# Chemical transport flux with Stefan flow

## Statement

A solid A is carried along a tube by the reversible reaction

$$i\,\mathrm{A(s)}+k\,\mathrm{B(g)}\rightleftharpoons j\,\mathrm{C(g)},$$

with positive coefficients $i$, $j$, $k$ and $j\neq k$. The solid is consumed at the source, $z=0$, and deposited at the sink, $z=L$. Let $x$ be the mole fraction of C in the gas, with the value $x_0$ at the source and $x_L<x_0$ at the sink. Let $c$ be the total molar concentration of the gas and $D$ the binary diffusion coefficient. The reaction flux $J$, the extent of reaction per unit area and time at the source, is

$$J=\frac{Dc}{L\,(k-j)}\,\ln\frac{j+(k-j)\,x_0}{j+(k-j)\,x_L}. \tag{1}$$

The flux of A from source to sink is $iJ$.

Molar fluxes $N_\mathrm{B}$ and $N_\mathrm{C}$ are taken in the frame of the tube and counted positive toward the sink. Equation (1) holds under four premises.

1. The state is steady and one-dimensional. The tube has a constant cross-section, its end faces are treated as fixed, and there is no buoyant convection.
2. The gas is an ideal binary mixture of B and C at a uniform pressure $p$.
3. The reaction runs on the two end faces, which consist of pure A. No reaction takes place in the gas or on the side wall.
4. Diffusion obeys Fick's law relative to the molar-average velocity, without thermal diffusion, and the product $Dc$ has the same value at every $z$:

$$N_\mathrm{C}=-Dc\,\frac{dx}{dz}+x\,(N_\mathrm{B}+N_\mathrm{C}). \tag{2}$$

The first term of (2) is the diffusive flux of C. The second is its drift with the net molar flow of the gas, the Stefan flow.

Problems 1 and 2 prove (1). Problems 3 to 5 supply the composition profile, the bounds on the flux and the end compositions. Problems 6 and 7 apply the results to nickel carbonyl.

## Problem 1. Fluxes fixed by stoichiometry

*Show that at every $z$*

$$N_\mathrm{C}=jJ,\qquad N_\mathrm{B}=-kJ,\qquad N_\mathrm{B}+N_\mathrm{C}=(j-k)\,J, \tag{3}$$

*and that A is deposited at the sink at the rate $iJ$ per unit area. Find the directions of the net molar flow and of the net mass flow.*

**Solution.** In a steady state with no reaction between the faces, conservation of each species gives $dN_\mathrm{B}/dz=dN_\mathrm{C}/dz=0$. Both fluxes therefore keep the values they have at the source.

Per unit area and time, the source consumes the amounts $iJ$ of A and $kJ$ of B and releases the amount $jJ$ of C. The product leaves in the positive direction and the reactant B arrives from it, which gives (3). At the sink, C arrives at the rate $jJ$ and B leaves at the rate $kJ$. The reverse reaction thus runs there at the rate $J$ and deposits A at the rate $iJ$.

The molar-average velocity of the gas is

$$v=\frac{N_\mathrm{B}+N_\mathrm{C}}{c}=\frac{(j-k)\,J}{c}. \tag{4}$$

For $J>0$ the Stefan flow points toward the sink if $j>k$ and toward the source if $k>j$.

The molar masses obey $iM_\mathrm{A}+kM_\mathrm{B}=jM_\mathrm{C}$, so the mass flux of the gas is

$$M_\mathrm{B}N_\mathrm{B}+M_\mathrm{C}N_\mathrm{C}=(jM_\mathrm{C}-kM_\mathrm{B})\,J=iM_\mathrm{A}J.$$

It points toward the sink in both cases. For $k>j$ the net flow of molecules and the net flow of mass have opposite directions.

## Problem 2. The closed-form flux

*Define*

$$g(x)=j+(k-j)\,x=j\,(1-x)+k\,x .$$

*Show that the composition obeys*

$$J\,g(x)=-Dc\,\frac{dx}{dz}, \tag{5}$$

*and integrate this equation to obtain (1).*

**Solution.** Inserting (3) into (2) gives

$$jJ=-Dc\,\frac{dx}{dz}+(j-k)\,J\,x .$$

Moving the drift term to the left yields (5). The flux law for B, whose mole fraction is $1-x$, reads

$$-kJ=Dc\,\frac{dx}{dz}+(j-k)\,J\,(1-x).$$

It rearranges to the same equation and adds no further condition.

For $0\le x\le1$ the function $g$ is a weighted mean of $j$ and $k$. It is therefore positive, and (5) may be divided by it. Since $J$ and $Dc$ are constant, integration from source to sink gives

$$J=\frac{Dc}{L}\int_{x_L}^{x_0}\frac{dx}{g(x)}. \tag{6}$$

For $j\ne k$ an antiderivative of $1/g$ is $(\ln g)/(k-j)$. With the abbreviations $g_0=g(x_0)$ and $g_L=g(x_L)$,

$$J=\frac{Dc}{L\,(k-j)}\,\ln\frac{g_0}{g_L},$$

which is (1). The integrand of (6) is positive, so $x_0>x_L$ gives $J>0$ for either sign of $k-j$.

Multiplying $i$, $j$ and $k$ by a common factor leaves $g_0/g_L$ unchanged and divides $J$ by that factor. The flux $iJ$ of the solid is thus independent of how the reaction equation is scaled.

## Problem 3. The composition profile

*Show that*

$$x(z)=\frac{g_0\,(g_L/g_0)^{z/L}-j}{k-j}. \tag{7}$$

*Decide on which side of the straight line between the end values the profile lies, and split the flux of C into diffusion and drift.*

**Solution.** Since $dg/dz=(k-j)\,dx/dz$, equation (5) becomes

$$\frac{dg}{dz}=-\frac{(k-j)\,J}{Dc}\,g=-\frac{1}{L}\,\ln\!\left(\frac{g_0}{g_L}\right)g ,$$

where the second form uses (1). The solution that starts from $g_0$ is $g=g_0\,(g_L/g_0)^{z/L}$. Solving the definition of $g$ for $x$ gives (7). At the midpoint, $g$ equals the geometric mean $\sqrt{g_0g_L}$.

Differentiating (5) once more and using (5) again gives

$$\frac{d^2x}{dz^2}=(k-j)\left(\frac{J}{Dc}\right)^{2}g .$$

For $k>j$ the profile is convex and lies below the straight line. For $j>k$ it is concave and lies above it.

By (5) the diffusive flux of C is $gJ$, and by (3) its drift flux is $-(k-j)\,xJ$. Both vary along the tube, while their sum stays constant:

$$N_\mathrm{C}=g(x)\,J-(k-j)\,x\,J=jJ. \tag{8}$$

## Problem 4. The Stefan factor and the largest flux

*Dropping the drift term from (2) gives the estimate*

$$J_\mathrm{F}=\frac{Dc\,(x_0-x_L)}{jL}.$$

*Show that the Stefan factor $f=J/J_\mathrm{F}$ is*

$$f=\frac{j}{\bar g},\qquad \bar g=\frac{g_0-g_L}{\ln(g_0/g_L)}, \tag{9}$$

*and that it lies between $1$ and $j/k$. Find its limits for $k\to j$ and for a dilute product. Show that no end compositions give a flux above*

$$J_\mathrm{max}=\frac{Dc}{L}\,\frac{\ln(k/j)}{k-j}. \tag{10}$$

**Solution.** Substituting $k-j=(g_0-g_L)/(x_0-x_L)$ into (1) gives

$$J=\frac{Dc\,(x_0-x_L)}{L\,\bar g},$$

and division by $J_\mathrm{F}$ yields (9). Comparison with (6) shows that $1/\bar g$ is the average of $1/g$ over the interval from $x_L$ to $x_0$. Hence $\bar g$ lies between $j$ and $k$, and $f$ lies between $1$ and $j/k$. The Stefan flow lowers the flux below $J_\mathrm{F}$ when $k>j$ and raises it when $j>k$.

For $k\to j$ the function $g$ tends to the constant $j$, so $f\to1$. In this limit the velocity (4) vanishes and (1) goes over into $J_\mathrm{F}$.

For a dilute product, the expansion

$$\frac1g=\frac1j\left[1-\frac{k-j}{j}\,x+O(x^2)\right]$$

may be averaged over the interval. The mean of $x$ is $(x_0+x_L)/2$, so

$$f=1-\frac{k-j}{2j}\,(x_0+x_L)+O(x_0^2). \tag{11}$$

Finally, differentiating (6) with respect to its limits gives

$$\frac{\partial J}{\partial x_0}=\frac{Dc}{L\,g_0}>0,\qquad \frac{\partial J}{\partial x_L}=-\frac{Dc}{L\,g_L}<0 .$$

The flux is therefore largest for $x_0=1$ and $x_L=0$. There $g_0=k$ and $g_L=j$, and (1) becomes (10).

## Problem 5. End compositions from equilibrium

*Add two premises: the gas at each face is in equilibrium with the solid at the temperature $T$ of that face, and the standard reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ are independent of temperature. Show that $T$ and $p$ fix a single value of $x$, and that an exothermic reaction carries A from the colder face to the hotter one. Express the conversion of B in terms of $x$.*

**Solution.** The solid has unit activity, and the partial pressures of C and B are $xp$ and $(1-x)p$. With the standard pressure $p^\circ$ and the gas constant $R$, the law of mass action reads

$$\frac{x^{\,j}}{(1-x)^{k}}=K(T)\left(\frac{p}{p^\circ}\right)^{k-j},\qquad K(T)=\exp\!\left(-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}\right). \tag{12}$$

The logarithm of the left side has the derivative

$$\frac{j}{x}+\frac{k}{1-x}=\frac{g(x)}{x\,(1-x)}>0 .$$

The left side thus rises monotonically from zero to infinity as $x$ goes from 0 to 1, and (12) has one root in this interval.

Differentiating the logarithm of (12) at constant pressure gives

$$\frac{dx}{dT}=\frac{x\,(1-x)}{g(x)}\,\frac{\Delta H^\circ}{RT^2}. \tag{13}$$

For $\Delta H^\circ<0$ the mole fraction of C is larger at the colder face. By (6) that face is the source.

Define the conversion $\eta$ as the fraction of all B in a gas sample, free or bound, that is bound in C. One mole of C holds $k/j$ moles of B, so

$$\eta=\frac{(k/j)\,x}{(1-x)+(k/j)\,x}=\frac{k\,x}{g(x)}. \tag{14}$$

## Problem 6. Nickel carbonyl transport at high conversion

*Nickel is transported by*

$$\mathrm{Ni(s)}+4\,\mathrm{CO(g)}\rightleftharpoons\mathrm{Ni(CO)_4(g)}$$

*in a tube of length 10 cm at a pressure of 100 kPa. The source is at 320 K and the sink at 470 K. The mass of a nickel atom is 58.69 amu, and the standard pressure is 100 kPa.*

*Treat the system as a model that obeys the premises above, with the assumed parameters $\Delta H^\circ$ = −160 kJ/mol, $\Delta S^\circ$ = −410 J/(mol K) and $Dc$ = 0.0005 mol/(m s). All numerical results below belong to this model. Find the nickel flux, the Stefan factor, the velocity of the Stefan flow at the source and the composition at the midpoint.*

**Solution.** Here $i=1$, $k=4$ and $j=1$, so $g=1+3x$ and the nickel flux equals $J$. Equations (1) and (12) become

$$J=\frac{Dc}{3L}\,\ln\frac{1+3x_0}{1+3x_L},\qquad \frac{x}{(1-x)^4}=K(T)\left(\frac{p}{p^\circ}\right)^{3}. \tag{15}$$

*End compositions.* At the source $K$ = 5.02 × 10⁴, and the root of the equilibrium condition is $x_0$ = 0.934. By (14) the conversion of carbon monoxide there is 98.3 %. At the sink $K$ = 2.32 × 10⁻⁴ and $x_L$ = 2.32 × 10⁻⁴. The colder face is the source, as (13) requires for the assumed negative enthalpy.

*Flux.* With $g_0$ = 3.803 and $g_L$ = 1.0007, equation (15) gives

$J$ = 0.00223 mol/(m² s).

Multiplied by the molar mass of nickel, this is a deposition rate of 1.31 × 10⁻⁴ kg/(m² s).

*Stefan factor.* The estimate without drift is $J_\mathrm{F}$ = 0.00467 mol/(m² s). The logarithmic mean in (9) is $\bar g$ = 2.10, so $f$ = 0.476. The Stefan flow reduces the flux to less than half of $J_\mathrm{F}$.

*Stefan flow.* Four moles of carbon monoxide move toward the source for each mole of carbonyl that leaves it, so the net molar flux is $-3J$. At the source $c=p/(RT)$ = 37.6 mol/m³, and (4) gives a speed of 0.178 mm/s, directed toward the source.

By (8) the diffusive flux of carbonyl at the source is 3.80 times $J$, and the opposing drift is 2.80 times $J$. The drift thus cancels 73.7 % of the diffusive flux at that face.

*Profile.* At the midpoint, (7) gives

$$x(L/2)=\frac{\sqrt{g_0g_L}-1}{3},$$

which equals 0.317. This lies below the value 0.467 of the straight line, in agreement with the convexity found for $k>j$.

## Problem 7. From high conversion to the dilute limit

*Keep the sink temperature, the pressure and the model parameters of Problem 6. Find how the flux and the Stefan factor change as the source is warmed, and how much flux can be gained by cooling it further.*

**Solution.** For each source temperature, (15) gives $x_0$ and $J$, equation (14) gives the conversion $\eta_0$ at the source, and (9) gives $f$.

| Source temperature (K) | $x_0$ | $\eta_0$ | $J$ in mol/(m² s) | $f$ |
|---|---|---|---|---|
| 320 | 0.934 | 0.983 | 0.00223 | 0.476 |
| 350 | 0.773 | 0.932 | 0.00200 | 0.517 |
| 380 | 0.422 | 0.745 | 0.00136 | 0.646 |
| 410 | 0.0696 | 0.230 | 3.15 × 10⁻⁴ | 0.908 |
| 440 | 0.00373 | 0.0148 | 1.74 × 10⁻⁵ | 0.994 |

Warming the source lowers the conversion and the flux, while $f$ rises toward 1. For the last row, the dilute expansion (11) gives $f\approx1-\tfrac32(x_0+x_L)$ = 0.99406, against 0.99410 from (9).

Cooling the source raises $x_0$ toward 1, and the flux remains bounded by (10):

$$J_\mathrm{max}=\frac{\ln 4}{3}\,\frac{Dc}{L}.$$

At this bound, where $x_0=1$ and $x_L=0$, the Stefan factor is $(\ln4)/3$ = 0.462, a number fixed by the stoichiometry. For the model, $J_\mathrm{max}$ = 0.00231 mol/(m² s), and the conditions of Problem 6 already give 96.3 % of it. At fixed $Dc$ and $L$, no change of the two temperatures or of the pressure can raise the nickel flux by more than 3.8 %.

The plot below shows the nickel flux $J$ and the estimate without drift $J_\mathrm{F}$ against the source temperature, for the model of Problem 6 with the sink at 470 K, $p$ = 100 kPa and $L$ = 10 cm. With a warm source the carbonyl is dilute and the two curves merge. As the source is cooled they separate: $J_\mathrm{F}$ approaches $Dc/L$, while the Stefan flow makes $J$ level off just below $J_\mathrm{max}$, which is only 0.462 times $Dc/L$.

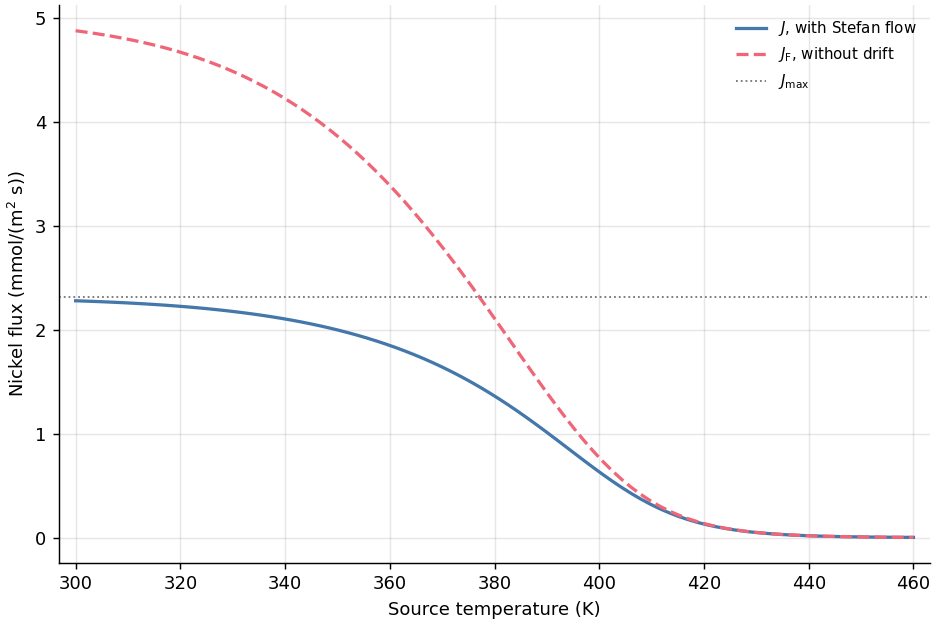

